# Hydrogenic dopants under logarithmic screening: comments in the margin

**The line under comment.** A carrier of mass $m$ is bound to a charged dopant in a polarisable sheet. Let $r_0$ be the screening length of the sheet, $\kappa$ the mean relative permittivity of its surroundings and $U=e^2/(4\pi\varepsilon_0 r_0)$. If $\kappa a\ll r_0$, the trial state $e^{-r/a}$ gives

$$a=\frac{\hbar}{\sqrt{mU}},\qquad E_b=U\left[\ln\frac{4r_0}{\kappa a}-\frac32\right].\tag{1}$$

**Premises.**

- The carrier moves in the plane $z=0$ in one isotropic parabolic band of mass $m$.
- The dopant is a point charge in the same plane, opposite in sign to the carrier and of magnitude $e$.
- The half-spaces above and below have static relative permittivities $\varepsilon_1$ and $\varepsilon_2$, and $\kappa=(\varepsilon_1+\varepsilon_2)/2$.
- The sheet responds linearly and locally, with dipole moment per area $\mathbf P=2\varepsilon_0 r_0\mathbf E_\parallel$. This relation defines $r_0$, which therefore does not contain $\kappa$.

Energies are counted from the band edge far from the dopant, and $E_b$ is positive for a bound carrier. A donor with its electron and an acceptor with its hole have the same product of charges, so (1) covers both.

## Comment 1: where $\kappa$ and $r_0$ enter

Let the dopant charge be $Q$. For an in-plane wavevector of magnitude $q$, Laplace's equation outside the sheet gives the potential $\phi_q e^{-q|z|}$. The normal displacement jumps across the sheet by $\varepsilon_0(\varepsilon_1+\varepsilon_2)q\phi_q$. By Gauss's law this jump equals the dopant charge plus the polarisation charge $-\nabla\cdot\mathbf P$, whose transform is $-2\varepsilon_0r_0q^2\phi_q$. Hence

$$\phi_q=\frac{Q}{2\varepsilon_0\,q\,(\kappa+r_0q)}.\tag{2}$$

The inverse transform in two dimensions, multiplied by the carrier charge, gives the potential energy

$$V(r)=-\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\frac{J_0(qr)}{\kappa+r_0q}\,dq=-U\,F(x),\qquad x=\frac{\kappa r}{r_0},\tag{3}$$

where $F(x)=\int_0^\infty J_0(v)/(v+x)\,dv$ after the substitution $v=qr$.

## Comment 2: the logarithm comes with its constant

Write $1/(v+x)=\int_0^\infty e^{-(v+x)t}dt$. The double integral converges absolutely, because $|J_0(v)|/(v+x)$ falls as $v^{-3/2}$ or faster, so the order of integration may be exchanged. With $\int_0^\infty J_0(v)e^{-vt}dv=1/\sqrt{1+t^2}$,

$$F(x)=\int_0^\infty\frac{e^{-xt}}{\sqrt{1+t^2}}\,dt.\tag{4}$$

Integrate by parts, using $\operatorname{arsinh}t$ as the antiderivative of $1/\sqrt{1+t^2}$, and put $s=xt$:

$$F(x)=\int_0^\infty e^{-s}\operatorname{arsinh}\frac sx\,ds .$$

Now split $\operatorname{arsinh}(s/x)$ into $\ln(2s/x)$ and a remainder. Since $\int_0^\infty e^{-s}\ln s\,ds=-\gamma$, with $\gamma$ Euler's constant,

$$F(x)=\ln\frac2x-\gamma+\rho(x),\tag{5}$$

$$\rho(x)=\int_0^\infty e^{-s}\ln\frac{1+\sqrt{1+x^2/s^2}}{2}\,ds .$$

The logarithm in $\rho$ is positive, so $\rho>0$. Replacing $e^{-s}$ by 1 increases the integral. With $s=xu$ this yields

$$\rho(x)<x\int_0^\infty\left[\operatorname{arsinh}u-\ln(2u)\right]du=x.$$

The last integral equals 1: an antiderivative is $u\operatorname{arsinh}u-\sqrt{1+u^2}-u\ln(2u)+u$, which tends to $-1$ at $u\to0$ and to $0$ at $u\to\infty$. Therefore

$$0<\rho(x)<x.\tag{6}$$

Dropping $\rho$ gives the potential of the logarithmic regime,

$$V_{\log}(r)=-U\left[\ln\frac{2r_0}{\kappa r}-\gamma\right].\tag{7}$$

## Comment 3: what the zero of energy means

The potential (7) grows without bound at large $r$, so it has no band edge of its own. The full potential does: (4) gives $F(x)<1/x$, and $V$ vanishes far away. The constant in (7) was obtained by expanding this same $V$, so an energy computed from (7) is still counted from the true band edge. Changing that constant would change $E_b$ by the same amount.

## Comment 4: the two averages

The normalised trial state is

$$\psi(r)=\sqrt{\frac2\pi}\,\frac1a\,e^{-r/a}.$$

It has a kink at the origin, so the kinetic energy is taken in its gradient form. Since $|\nabla\psi|^2=\psi^2/a^2$,

$$\langle T\rangle=\frac{\hbar^2}{2m}\int|\nabla\psi|^2\,d^2r=\frac{\hbar^2}{2ma^2}.$$

The radial probability density is $4r\,e^{-2r/a}/a^2$. With $w=2r/a$,

$$\langle\ln r\rangle=\int_0^\infty we^{-w}\ln\frac{aw}{2}\,dw=\ln\frac a2+1-\gamma,$$

because $\int_0^\infty we^{-w}\ln w\,dw=\Gamma'(2)=1-\gamma$. Inserted in (7), the two Euler constants cancel:

$$\langle V_{\log}\rangle=-U\left[\ln\frac{2r_0}{\kappa}-\gamma-\ln\frac a2-1+\gamma\right]=-U\left[\ln\frac{4r_0}{\kappa a}-1\right].$$

The factor 4 in (1) is thus the 2 of the potential times the 2 of the density $e^{-2r/a}$.

## Comment 5: the minimum

The trial energy is

$$E(a)=\frac{\hbar^2}{2ma^2}-U\left[\ln\frac{4r_0}{\kappa a}-1\right],\qquad \frac{dE}{da}=-\frac{\hbar^2}{ma^3}+\frac Ua.\tag{8}$$

The derivative has one positive zero, $a^2=\hbar^2/(mU)$. It is negative below this zero and positive above it, so the zero is the minimum. There $\langle T\rangle=U/2$, and

$$E_b=-E(a)=U\left[\ln\frac{4r_0}{\kappa a}-1\right]-\frac U2,$$

which is (1).

## Comment 6: which part of $-\tfrac32$ belongs to the trial state

Take any normalisable shape $f(r/a)$ with finite averages. Its kinetic energy scales as $a^{-2}$, and its potential energy is $U\ln a$ plus a constant. Stationarity gives $2\langle T\rangle=U$. The kinetic share $-\tfrac12$ is therefore common to all such shapes, while the rest of the constant depends on the shape.

The Gaussian $e^{-r^2/(2a^2)}$ shows this. It has $\langle T\rangle=\hbar^2/(2ma^2)$, hence the same optimal $a$, and $\langle\ln r\rangle=\ln a-\gamma/2$. Its binding energy in the potential (7) is

$$E_b^{\rm G}=U\left[\ln\frac{4r_0}{\kappa a}-\ln2-\frac{1+\gamma}{2}\right].$$

This exceeds (1) by 0.0182 $U$. By the variational principle both values are lower bounds on the ground-state binding in the potential (7).

## Comment 7: the condition contains $\kappa$

The expansion variable is $x=\kappa r/r_0$, and the trial state has $\langle r\rangle=a$. Averaging (6) gives

$$0<\langle\rho\rangle<\frac{\kappa a}{r_0}.\tag{9}$$

The condition for (1) is therefore $\kappa a\ll r_0$. For $\kappa>1$ this is stricter than $a\ll r_0$. In terms of the Bohr radius for mass $m$ in vacuum, $a_m=4\pi\varepsilon_0\hbar^2/(me^2)$, the orbit is a geometric mean:

$$a=\sqrt{a_mr_0},\qquad \frac{\kappa a}{r_0}=\kappa\sqrt{\frac{a_m}{r_0}}.$$

The condition then reads $\kappa^2a_m\ll r_0$.

The sign of $\rho$ gives more. The full potential lies below (7) at every $r$, so the trial energy in the full potential lies below $E(a)$. The true ground state lies no higher than that trial energy. Equation (1) is thus a lower bound on the binding energy in the full potential (3), whatever the value of $\kappa a/r_0$.

## Comment 8: the environment shifts the level and leaves the orbit

In (7), $\kappa$ appears as the additive term $U\ln\kappa$. At fixed $r_0$ and $m$, a change from $\kappa$ to $\kappa'$ raises every eigenvalue of the logarithmic problem by the same amount and leaves its eigenfunctions unchanged:

$$\Delta E_b=-U\ln\frac{\kappa'}{\kappa}.\tag{10}$$

This holds for the eigenvalues as well as for the trial energy.

For the full potential, the Hellmann–Feynman theorem applied to the bound ground state gives

$$\frac{dE_b}{d\ln\kappa}=U\left\langle x\frac{dF}{dx}\right\rangle,\qquad x\frac{dF}{dx}=-x\int_0^\infty\frac{t\,e^{-xt}}{\sqrt{1+t^2}}\,dt .$$

Since $0<t/\sqrt{1+t^2}<1$ for $t>0$, the last expression lies between $-1$ and $0$. The full shift has the sign of (10) and a smaller magnitude.

## Comment 9: numbers for an acceptor on an oxide

Consider a model of a Nb acceptor in a WSe₂ monolayer on SiO₂, with vacuum above. The assumed parameters are a screening length $r_0$ = 4.5 nm, a hole mass of 0.4 electron masses and an oxide permittivity of 4. The results below are those of this model.

| Quantity | Value |
|---|---|
| $\kappa$ | 2.5 |
| $U$ | 320 meV |
| $a$ | 0.772 nm |
| $\kappa a/r_0$ | 0.429 |
| $E_b$ from (1) | 235 meV |

The ratio $\kappa a/r_0$ is below 1 but not far below it, so the remainder has to be evaluated. For the trial state, $\langle e^{-pr}\rangle=(1+pa/2)^{-2}$. Averaging (4) with $p=\kappa t/r_0$ gives

$$\langle F\rangle=\int_0^\infty\frac{dt}{\sqrt{1+t^2}\,(1+bt)^2},\qquad b=\frac{\kappa a}{2r_0}.\tag{11}$$

With the same $a$, the binding energy in the full potential becomes $U(\langle F\rangle-\tfrac12)$ = 335 meV. It exceeds the logarithmic value by 100 meV, within the limit $U\kappa a/r_0$ = 137 meV set by (9). Both values are lower bounds on the binding energy of the model.

How does (1) part from the trial result in the full potential as $\kappa a/r_0$ grows? Both binding energies are plotted in units of $U$, with $a=\hbar/\sqrt{mU}$ in each, and the vertical line marks the acceptor at $\kappa a/r_0$ = 0.429. The curves run together at the left end, and towards the right (1) falls further and further below the full result.

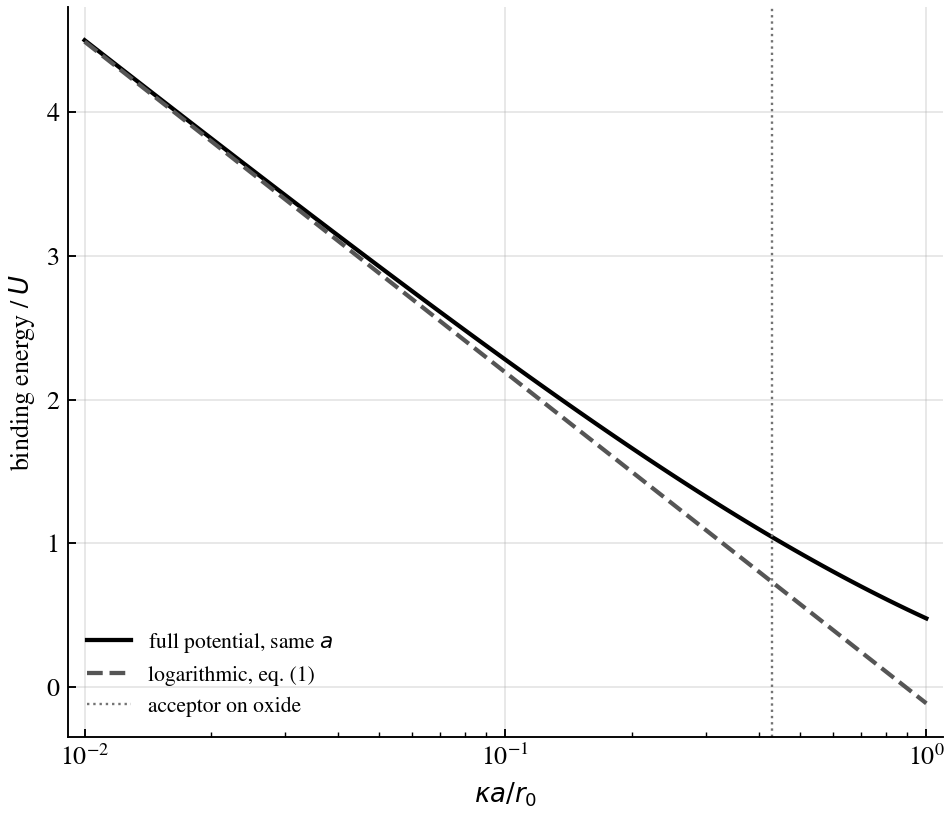

Now replace the vacuum above the sheet by a dielectric of assumed relative permittivity 2. The environment constant rises to 3.0, and (10) gives $\Delta E_b$ = −58.3 meV. Equation (11), evaluated for both environments at the same $a$, gives −42.8 meV. The sign agrees and the magnitude is smaller, as Comment 8 requires.